FOOTPRINT CORRECTION AT GRAZING INCIDENCE

1. Premises and conventions

A flat coupon of length L is measured in specular X-ray reflection. The incidence angle θ is counted from the surface, with 0 < θ ≤ π/2.

(P1) The beam is parallel and monochromatic. It travels along +x. The axis z is perpendicular to it and lies in the plane of incidence.

(P2) The total flux is Φ. The flux between z and z + dz, summed over the direction y normal to the plane of incidence, is Φ p(z) dz, with ∫ p(z) dz = 1 over all z. The profile p is even: the beam is centred on z = 0.

(P3) The centre of the coupon surface lies at the origin, and the coupon turns about the y axis. Along y, the coupon is wider than the beam.

(P4) The reflectivity R(θ) is the same at every point of the surface. It counts all flux returned specularly from a ray that meets the surface, so losses at the coupon ends are left out.

(P5) The detector is linear and collects the whole reflected beam. Rays that miss the surface, including those that strike an end face, contribute nothing to its signal.

(P6) Φ is read with the same detector response, with the coupon out of the beam.

Wanted: the collected fraction f(θ), defined as the part of Φ that meets the surface, and from it R(θ).

2. Which rays meet the surface

Let u be the position along the surface, −L/2 ≤ u ≤ L/2. At incidence angle θ the surface points are

(x, z) = u (cos θ, sin θ).

The outward normal is n = (−sin θ, cos θ). The beam direction e = (1, 0) gives e·n = −sin θ < 0, so the beam arrives from the outer side. The reflected direction is

e − 2(e·n) n = (1 − 2 sin²θ, 2 sin θ cos θ) = (cos 2θ, sin 2θ),

which places the detector at 2θ from the direct beam.

A ray at height z meets the surface plane where u sin θ = z, hence at

u = z / sin θ.

This point belongs to the coupon if |u| ≤ L/2. The condition on the ray is therefore

|z| ≤ h, with h = (L sin θ)/2.

The coupon presents the height 2h = L sin θ to the beam. Each ray inside this height meets the surface once, because z and u correspond one to one.

3. Collected fraction and corrected reflectivity

Adding up the rays that meet the surface gives

f(θ) = ∫ p(z) dz, from −h to h.   (1)

The same quantity follows on the surface. With z = u sin θ and dz = sin θ du, the flux per unit surface length is Φ p(u sin θ) sin θ. Its integral from u = −L/2 to L/2 is Φ f.

By P1 and P4 every ray has the same incidence angle and the same R. The reflectivity leaves the integral, and the signal is

S(θ) = Φ f(θ) R(θ).

The footprint correction is the division

R(θ) = S(θ) / [Φ f(θ)].   (2)

By (1), f depends on the profile and on L sin θ. It contains no property of the coupon material.

4. Uniform beam

Let p = 1/w for |z| ≤ w/2 and p = 0 elsewhere. The integral (1) is the length common to the intervals |z| ≤ h and |z| ≤ w/2, divided by w:

f_U = 2 min(h, w/2) / w = min(1, L sin θ / w).   (3)

For w ≤ L the two branches meet where L sin θ = w, at the angle

θ_f = arcsin(w/L).   (4)

Since sin θ rises on the stated range of angles:

• θ < θ_f: the beam overfills the coupon, and f_U = L sin θ / w.
• θ ≥ θ_f: the whole beam meets the surface, and f_U = 1.

For w > L, equation (4) has no solution, and f_U = L sin θ / w < 1 at every angle.

5. Gaussian beam

Let s be the rms width of the beam, measured across the beam and not along the surface:

p(z) = exp[−z²/(2s²)] / (√(2π) s).

Insert this in (1), use the evenness of p, and substitute t = z/(√2 s), dz = √2 s dt:

f_G = 2 ∫ p(z) dz, from 0 to h
 = (2/√π) ∫ exp(−t²) dt, from 0 to X, with X = h/(√2 s).

The last line is the definition of the error function. With h = (L sin θ)/2,

f_G = erf(X), X = L sin θ / (2√2 s).   (5)

Because erf(X) < 1 for finite X, a Gaussian beam has no angle at which the whole flux is collected. A working limit is set by a chosen fraction q < 1. If X_q solves erf(X_q) = q, then

sin θ_q = 2√2 s X_q / L,   (6)

provided the right side does not exceed 1.

6. Comparing the two profiles

A common width is needed. Define the integral width b as total flux divided by peak flux per unit height:

b = 1/p(0).

This gives b = w for the uniform beam and b = √(2π) s for the Gaussian beam. Let ρ = L sin θ / b. Then X = √π ρ/2, and

f_U = min(1, ρ), f_G = erf(√π ρ/2).   (7)

Small ρ. The series of the error function is erf X = (2X/√π)(1 − X²/3 + …), so

f_G = ρ (1 − X²/3 + …).

Both fractions start as ρ. In this limit the correction depends on the profile through its peak value p(0) alone.

General ρ. The ratio of the reflectivities inferred from one signal is, by (2),

R_G / R_U = f_U / f_G = min(1, ρ) / erf(√π ρ/2).   (8)

The second derivative of erf X is −(4X/√π) exp(−X²), which is negative for X > 0. With erf 0 = 0, this concavity makes erf(X)/X fall as X grows. Hence:

• For ρ ≤ 1 the ratio (8) equals (2/√π) X/erf X. It rises from its limit 1 at ρ → 0.
• For ρ ≥ 1 it equals 1/erf(√π ρ/2). It falls with ρ and stays above 1.

For b ≤ L the largest ratio therefore occurs at ρ = 1, which is θ = θ_f:

(R_G/R_U)max = 1/erf(√π/2) = 1.27.   (9)

At equal integral width, treating a Gaussian beam as uniform makes the inferred reflectivity too low, by at most this factor.

7. Error in the beam width

Uniform beam, θ < θ_f: equations (2) and (3) give R = S w/(Φ L sin θ). A small relative error in w passes to R with weight 1. For θ > θ_f the weight is 0, as long as the error does not move θ_f past θ.

Gaussian beam: at fixed S, Φ, L and θ, R is proportional to 1/erf X, and X is proportional to 1/s. Therefore

d ln R / d ln s = d ln(erf X) / d ln X = 2X exp(−X²) / (√π erf X).   (10)

This weight tends to 1 for X → 0, since erf X → 2X/√π there. It tends to 0 for X → ∞.

8. Error in the centring

Let the beam centre lie at z = d instead of 0. The profile becomes p(z − d), and (1) becomes

f(d) = ∫ p(z − d) dz, from −h to h.

Uniform beam. If 2h ≤ w and |d| ≤ w/2 − h, the coupon still lies inside the beam, and f = 2h/w. If 2h ≥ w and |d| ≤ h − w/2, the beam still lies inside the presented height, and f = 1. Within these bounds the offset changes nothing.

Gaussian beam. The integral gives

f(d) = ½ {erf[(h + d)/(√2 s)] + erf[(h − d)/(√2 s)]}.   (11)

Its derivative is p(h + d) − p(h − d). For d > 0 we have |h − d| < h + d, and p falls with |z|, so the derivative is negative. Since f(d) is even, an offset of either sign lowers the collected fraction. The derivative vanishes at d = 0. The second derivative there is 2p′(h) = −2h p(h)/s², and so

f(d) = erf X − h p(h) d²/s² + O(d⁴).   (12)

The loss is of second order in the offset.

A surface displaced by ε along its normal is covered by the same formulas. Its centre sits at height ε cos θ, so the rays that meet it satisfy |z − ε cos θ| ≤ h. This equals a beam offset d = −ε cos θ, provided the detector still collects the whole reflected beam.

9. Numerical illustration: silicon coupon

Take a silicon coupon of length L = 20 mm and a centred beam of integral width b = 0.1 mm. The incidence angle is θ = 0.15°. The made-up reading is S/Φ = 0.45.

Uniform profile, w = b:

θ_f = arcsin(b/L) = 0.286°.

The chosen angle lies below θ_f, so the coupon is overfilled. On the surface plane the beam would cover b/sin θ = 38.2 mm, more than the coupon length. Equations (3) and (2) give

f_U = L sin θ / b = 0.524, R_U = 0.45/f_U = 0.859.

Gaussian profile of the same integral width:

s = b/√(2π) = 0.0399 mm,
X = L sin θ/(2√2 s) = 0.464,
f_G = erf X = 0.488, R_G = 0.45/f_G = 0.922.

The ratio R_G/R_U = 1.07 respects the bound (9). By (10), a small relative error in s enters R_G with weight 0.865.

For a collected fraction q = 0.99, equation (6) gives θ_q = 0.589° for the Gaussian beam. This is 2.06 times θ_f, the angle at which the uniform beam is already collected in full.

The uniform beam's collected fraction rises to 1 and stops with a kink at θ_f, while the Gaussian beam's bends away below it and approaches 1 gradually. Both fractions are plotted against the incidence angle for a centred beam, with L = 20 mm and the common integral width b = 0.1 mm held fixed; θ_q is marked for q = 0.99.

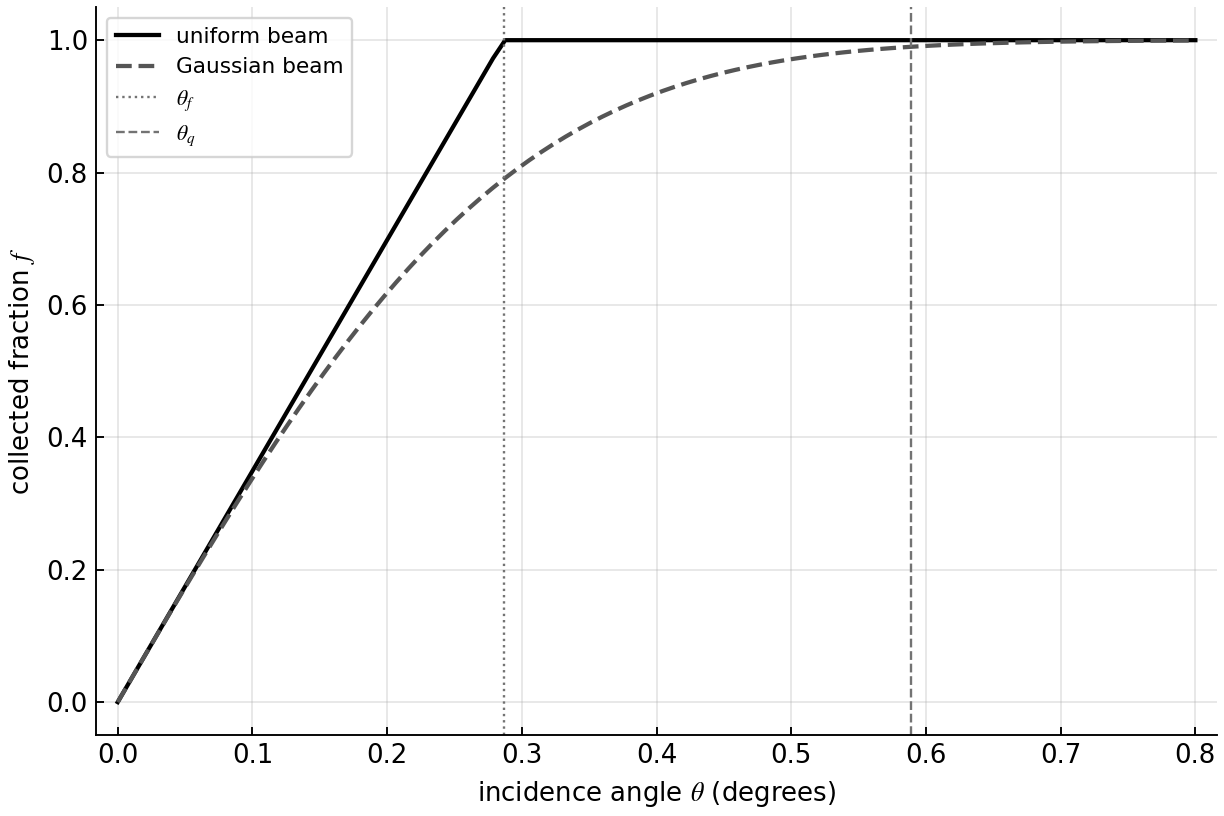

The two reflectivities follow from the made-up reading and are not measured properties of silicon. The fractions follow from the coupon length, the angle and the assumed beam profiles.